Appendix. Response of an SF₆ drag stage to single changes

Question

A Siegbahn disc stage pumps SF₆ at a fixed ratio of outlet to inlet pressure. How does its pumping speed respond when one condition is changed and all others keep their base values? The changes are a slower disc, a warmer stage, a higher pressure ratio, a channel of twice the length, and N₂ in place of SF₆.

Model and conventions

The spiral groove is replaced by a straight channel of constant cross-section, with width w, height h and length L. One wide wall moves along the channel at speed U, from inlet to outlet. The other walls are at rest. The premises are:

• The flow is free-molecular, steady and isothermal, and all walls re-emit molecules diffusely at temperature T.
• The channel is wide and shallow, so the side walls are left out of the drag term.
• There is no leakage past the channel and no outgassing in it.
• The pressure-driven flow is described by the conductance C of the channel at rest, and it adds to the drag flow.

The inlet pressure is p₁, the outlet pressure p₂, and K = p₂/p₁. The throughput q is pressure times volume flow, positive towards the outlet. The pumping speed is S = q/p₁.

Derivation

At uniform pressure each wide wall supplies half of the molecules present in the gap. Those from the moving wall have mean velocity U along the channel, and those from the resting wall have mean velocity zero. The mean gas velocity is therefore U/2, and the drag speed is

Sd = w h U/2.

A pressure gradient adds a return flow. Equal pieces of channel in series add their reciprocal conductances, so the product C L is the same for every piece. At distance x from the inlet,

q = Sd p − C L dp/dx.

Since q is constant along the channel, the solution with p(0) = p₁ is

p(x) = q/Sd + (p₁ − q/Sd) exp[Sd x/(C L)].

Setting x = L and dividing by p₁ gives K = S/Sd + (1 − S/Sd) K₀, where

K₀ = exp(a), a = Sd/C.

For S = 0 this gives K = K₀, so K₀ is the zero-flow compression. Solving for S gives the characteristic line

S = Sd (K₀ − K)/(K₀ − 1) = Sd [1 − (K − 1)/(K₀ − 1)].

The second form shows the drag speed reduced by a return loss. For K > 1 the loss shrinks as K₀ grows.

The conductance depends on gas and temperature through the mean thermal speed √(8kT/πm), where m is the molecular mass. The fraction of entering molecules that a resting channel transmits is set by geometry alone. Hence C ∝ √(T/m) at fixed geometry, while Sd contains neither T nor m.

Base state

The model channel has an assumed width of 50 mm, an assumed height of 5 mm and an assumed SF₆ conductance of 1800 cm³/s at 300 K. The wall speed is 50 m/s and the pressure ratio is K = 10. Then

Sd = 6250 cm³/s,
a = 3.47,
K₀ = 32.2,
S = 4450 cm³/s.

All responses below are those of this model channel.

Prediction by reasoning

For small changes, one number measures how strongly S reacts to the exponent a. Differentiating ln S at fixed Sd and K gives

G = a ∂ln S/∂a = a K₀ (K − 1)/[(K₀ − K)(K₀ − 1)].

It is positive for 1 < K < K₀, and its base value is 1.45.

1. Slower disc, U from 50 to 45 m/s. Both Sd and a are proportional to U. The drag speed falls, and the fraction lost to return flow rises, so S must fall by a larger percentage than U. To first order δS/S = (1 + G) δU/U, which predicts a fall of 24.5 percent for a speed reduction of 10 percent.

2. Warmer stage, T from 300 to 330 K for gas and walls together. The drag speed stays, but C rises as √T and a falls as 1/√T. The speed must fall. To first order δS/S = −(G/2) δT/T, which predicts a fall of 7.26 percent.

3. Higher pressure ratio, K from 10 to 20. Neither Sd nor K₀ changes. The return loss Sd − S is proportional to K − 1, so it grows by the factor 2.11. The speed falls along a straight line, and this prediction holds for a change of any size as long as the premises hold.

4. Channel of length 2L. The conductance halves, a doubles and K₀ is squared. The speed must rise, but for K > 1 it stays below Sd. The gain is therefore less than Sd/S − 1, or 40.5 percent. The first-order rule δS/S = G δL/L would give 145 percent, which exceeds this bound, so it can't be used for a doubling.

5. N₂ in place of SF₆. The lighter gas has the larger conductance and hence the smaller K₀. The sign of S depends on whether K₀ remains above K. The two are equal at the molecular mass

m* = m(SF₆) (ln K/a)²,

where a is the SF₆ value. With m(SF₆) = 146 amu this is 64.2 amu. The mass of N₂, 28 amu, lies below m*, so the net flow must reverse.

Calculation with the full line

Each case inserts the changed Sd, C or K into the characteristic line.

1. Slower disc:
K₀ = 22.8, S = 3300 cm³/s, a fall of 25.8 percent.

2. Warmer stage:
K₀ = 27.4, S = 4120 cm³/s, a fall of 7.38 percent.

3. Higher pressure ratio:
K₀ = 32.2, S = 2440 cm³/s, a fall of 45.0 percent.

4. Double length:
K₀ = 1040, S = 6200 cm³/s, a rise of 39.3 percent.

5. N₂ in place of SF₆:
K₀ = 4.57, S = −9480 cm³/s, a reversal of the flow.

All five signs agree with the reasoning. In case 1 the calculated fall exceeds the first-order estimate, because the line is followed over a finite change during which K₀ moves closer to K.

Consequences

The negative speed in case 5 means that N₂ passes from outlet to inlet while the pressure ratio is held at 10. If the inlet is instead a closed volume and the outlet pressure is held, the inlet pressure rises until the ratio has dropped to the N₂ value K₀ = 4.57. There the net flow stops.

The changes of gas, temperature and length act through K₀ alone. At K = 1 the return loss vanishes and S = Sd, so none of these three changes would alter the speed there. The slower disc would still reduce it, in direct proportion to U.

The plot below shows the characteristic lines for the base state, the slower disc, the double length and N₂, all at 300 K and with a wall speed of 50 m/s except for the slower disc, which runs at 45 m/s. At K = 1 the lines for the base state, the double length and N₂ meet at Sd, while that of the slower disc starts lower. Towards K = 10 they spread apart, and the N₂ line crosses zero at K = 4.57.

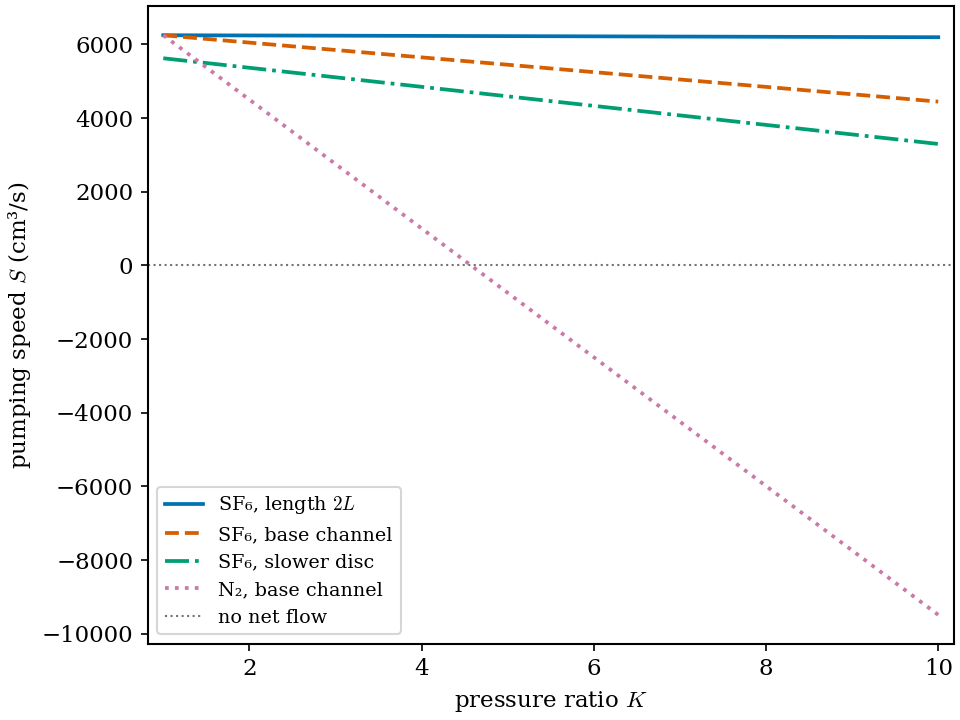

